ANDREEV CONDUCTANCE OF A NORMAL–SUPERCONDUCTOR JUNCTION: PROBLEMS WITH SOLUTIONS

Premises and conventions

A normal reservoir feeds a phase-coherent wire that ends on a superconductor S. The wire consists of a normal lead on the left, a scattering region, a short ideal normal segment, and S on the right. Any barrier at the contact counts as part of the scattering region. S is long enough that no quasiparticle crosses it at energies inside the gap.

Each normal section carries 2N modes per direction, spin included, normalised to unit flux. The normal Hamiltonian H is measured from the Fermi level and is invariant under time reversal. Spin–orbit coupling is allowed. Pairing is spin-singlet, with Δ = Δ₀ exp(iφ) and Δ₀ > 0 in S, and Δ = 0 elsewhere. Temperature is zero and the bias tends to zero. The elementary charge is e > 0.

The hole component w is written in the time-reversed basis. Electron component u and hole component w then obey

H u + Δ w = ε u,  Δ* u − H w = ε w.

The electron scattering matrix has the blocks S_e = [[r, t′], [t, r′]]. Here r and t belong to incidence from the left, r′ and t′ to incidence from the right. A dagger † marks the Hermitian conjugate.

PROBLEM 1. Conversion at the ideal interface

Linearise H for each mode in S, with speed v. Find the amplitudes for electron-to-hole and hole-to-electron conversion at ε = 0.

Solution. For a right-moving electron wave, H acts on the slowly varying envelope as −iħv d/dx. Inside S take u and w proportional to exp(−κx), with κ > 0. The two equations become

iħvκ u + Δ w = 0,  Δ* u − iħvκ w = 0.

They have a nonzero solution if (ħvκ)² = Δ₀², so ħvκ = Δ₀. The first equation then gives

w/u = −i exp(−iφ).

The envelopes are continuous at the interface, so this ratio is the amplitude for an arriving electron to return as a hole.

For a left-moving electron wave, H acts as +iħv d/dx. The same steps give w/u = +i exp(−iφ), or u/w = −i exp(iφ). A hole has the opposite velocity to the electron wave with the same wavefunction. Here the hole therefore arrives at S and the electron leaves, and −i exp(iφ) is the hole-to-electron amplitude.

The scalar Δ connects equal wavefunctions, so neither process mixes modes. The product of the two amplitudes is (−i)² = −1, independent of φ.

PROBLEM 2. Scattering of holes

Show that holes at ε = 0 scatter with the matrix S_e†. Find what happens to a hole amplitude h that travels from S toward the scattering region.

Solution. Where Δ = 0, the hole equation at ε = 0 is H w = 0, the same as the electron equation. The wave amplitudes contained in w are therefore linked by S_e:

(outgoing electron waves) = S_e (incoming electron waves).

For holes the velocities are reversed. The waves on the left side of this relation are incoming holes, and those on the right side are outgoing holes. Inverting the relation and using unitarity,

(outgoing holes) = S_e† (incoming holes),  S_e† = [[r†, t†], [t′†, r′†]].

With no hole incident from the left and h incident from the right, the outgoing amplitudes are

to the left lead: t† h,
back toward S: r′† h.

PROBLEM 3. The Andreev reflection matrix

Electrons with amplitudes a arrive from the left lead. Sum all reflections between the scattering region and S, and obtain the matrix r_he that turns a into the hole amplitudes returned to the left lead.

Solution. Let c be the electron amplitudes travelling toward S in the ideal segment, and d those travelling away from S. Then

c = t a + r′ d.

By Problem 1, h = −i exp(−iφ) c. By Problem 2, the holes sent back toward S are r′† h. Their conversion gives

d = −i exp(iφ) r′† h = −r′† c.

Substitution yields (1 + r′r′†) c = t a. Unitarity of S_e gives r′r′† = 1 − tt†, hence

c = (2 − tt†)⁻¹ t a.

The inverse exists because the eigenvalues of tt† lie between 0 and 1. The holes returned to the left lead are t† h, so

r_he = −i exp(−iφ) t† (2 − tt†)⁻¹ t.

Since (2 − tt†) t = t (2 − t†t), this is also

r_he = −i exp(−iφ) t†t (2 − t†t)⁻¹.

An eigenvector of t†t with eigenvalue T is thus Andreev-reflected with probability

R_he = T²/(2 − T)².

The numerator contains T squared because both the electron and the hole must cross the scattering region.

PROBLEM 4. From probabilities to conductance

Express the conductance G_NS through the transmission eigenvalues, counting each spin pair once.

Solution. Raise the electron energies of the normal reservoir by eV relative to S. At zero temperature, each of the 2N incoming electron modes is filled for 0 < ε < eV and supplies eV/h electrons per second. The incoming hole modes at ε > 0 are empty.

An electron returned as an electron transfers no charge. An electron returned as a hole transfers two electron charges to S. No quasiparticle escapes into S, so these are the two possible outcomes. As V → 0 the probabilities take their values at ε = 0, and

G_NS = (2e²/h) Tr(r_he† r_he),

with the trace over all 2N modes.

For spin-½ electrons with time-reversal symmetry, choose outgoing modes that are the time-reversed partners of the incoming ones. In this basis r is antisymmetric. The singular values of an antisymmetric matrix of even size come in equal pairs. Since t†t = 1 − r†r, the transmission eigenvalues also come in pairs. Label the pairs n = 1 … N. Then

G_NS = (4e²/h) Σₙ Tₙ²/(2 − Tₙ)².

If S is put in its normal state with the same transmission matrix, the Landauer formula gives

G_N = (e²/h) Tr(t†t) = (2e²/h) Σₙ Tₙ.

PROBLEM 5. Upper bound, tunnel limit and crossover

(a) Prove G_NS ≤ 2G_N.
(b) Find G_NS to leading order when all Tₙ ≪ 1.
(c) For a single spin-degenerate mode, find the T at which G_NS = G_N.

Solution. (a) Subtract term by term:

2G_N − G_NS = (4e²/h) Σₙ [Tₙ − Tₙ²/(2 − Tₙ)²]
= (4e²/h) Σₙ Tₙ(1 − Tₙ)(4 − Tₙ)/(2 − Tₙ)².

Every term is nonnegative for 0 ≤ Tₙ ≤ 1, which proves the bound. Equality requires each Tₙ to be 0 or 1.

(b) For small T, the expansion is 4T²/(2 − T)² = T²(1 + T + …). Therefore

G_NS ≈ (e²/h) Σₙ Tₙ².

The first relative correction to each term is Tₙ.

(c) For one mode the ratio is

G_NS/G_N = 2T/(2 − T)².

It grows with T on the interval from 0 to 1, because the numerator rises and the denominator falls. Setting it to 1 gives T² − 6T + 4 = 0. The root in the interval is T = 3 − √5 = 0.764. Below this value superconductivity lowers the conductance, and above it superconductivity raises it.

G_NS starts out below G_N, overtakes it at T = 0.764 and reaches twice its value at T = 1. The curves show both conductances of a single spin-degenerate mode against T, at zero temperature and vanishing bias. The tunnel-limit result of part (b), also drawn, follows G_NS at small T and falls increasingly short of it as T grows.

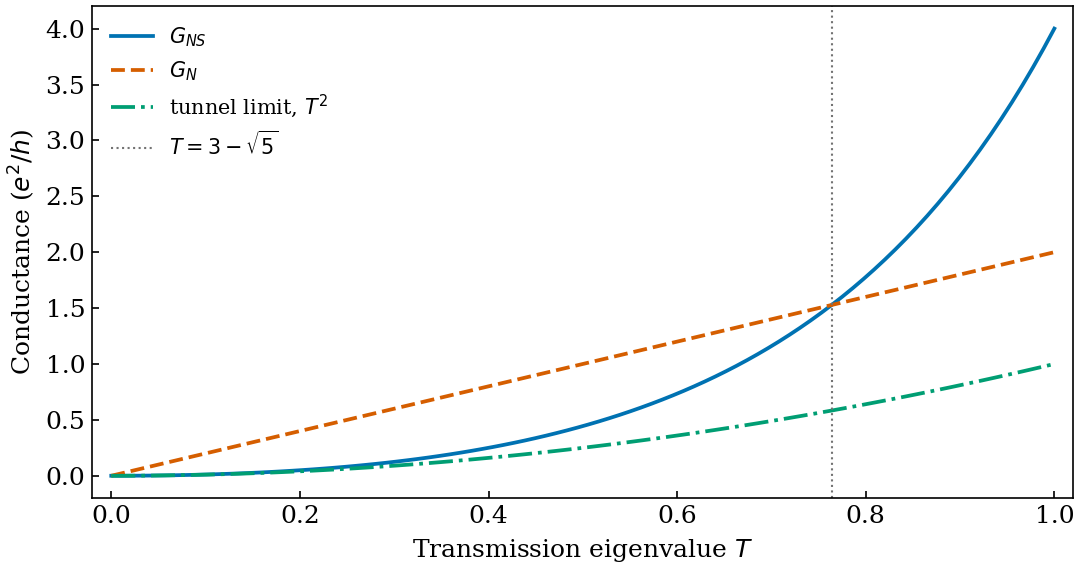

PROBLEM 6. Diffusive conductor

Write Tₙ = 1/cosh² xₙ. In the Dorokhov distribution the xₙ have a uniform mean density g from 0 up to a cutoff X, with X → ∞. Compare the mean values of G_NS and G_N.

Solution. From dT/dx = −2T√(1 − T), the density in T is

ρ(T) = g/[2T√(1 − T)],

which is the usual form of the distribution. The mean normal conductance is

G_N = (2e²/h) g ∫₀^X dx/cosh² x = (2e²/h) g tanh X.

For the junction with S, use

T/(2 − T) = 1/(2cosh² x − 1) = 1/cosh 2x.

Hence

G_NS = (4e²/h) g ∫₀^X dx/cosh² 2x = (2e²/h) g tanh 2X.

The ratio is

G_NS/G_N = tanh 2X/tanh X = 2/(1 + tanh² X).

It tends to 1 as X → ∞, so the Dorokhov distribution gives G_NS = G_N for the mean conductances. Well-transmitting modes gain from Andreev reflection, poorly transmitting modes lose, and the two changes cancel in the mean.

PROBLEM 7. InSb nanowire with a NbTiN contact

An InSb nanowire with a superconducting NbTiN contact is modelled by the premises above. It has one open spin-degenerate mode with the given transmission T = 0.9, contact barrier included.

(a) Find the probabilities of Andreev and normal reflection.
(b) Find G_NS, G_N and their ratio.
(c) Find how strongly G_NS responds to a small change of T.
(d) Compare with a model wire that has two modes of transmission T/2 each.

Solution. (a) The Andreev probability is

R_he = T²/(2 − T)² = 0.669.

The normal reflection probability is the remainder,

R_ee = 1 − R_he = 4(1 − T)/(2 − T)² = 0.331.

(b) With the superconducting contact,

G_NS = (4e²/h) R_he = 2.68 e²/h,

which corresponds to a resistance of 9640 Ω. With the contact in its normal state and the same T,

G_N = (2e²/h) T = 1.80 e²/h,

or 1.43 × 10⁴ Ω. The ratio is

G_NS/G_N = 1.49.

The given T lies above the crossover 3 − √5, so the ratio exceeds 1. It stays below the bound of 2, which a single open mode reaches at T = 1.

(c) Differentiating the logarithm of T²/(2 − T)² gives

d ln G_NS/d ln T = 4/(2 − T) = 3.64.

To first order, a relative change of T is multiplied by this factor in G_NS. In G_N the factor is 1, so G_NS is the more sensitive measure of T.

(d) Two modes of transmission T/2 = 0.450 have the same sum of transmissions and hence the same G_N. Their junction conductance is

G_NS = (4e²/h) · 2 · (T/2)²/(2 − T/2)² = 0.674 e²/h.

This lies below G_N, whereas the single mode lies above it. The normal conductance alone therefore does not fix G_NS: the individual transmission eigenvalues are needed.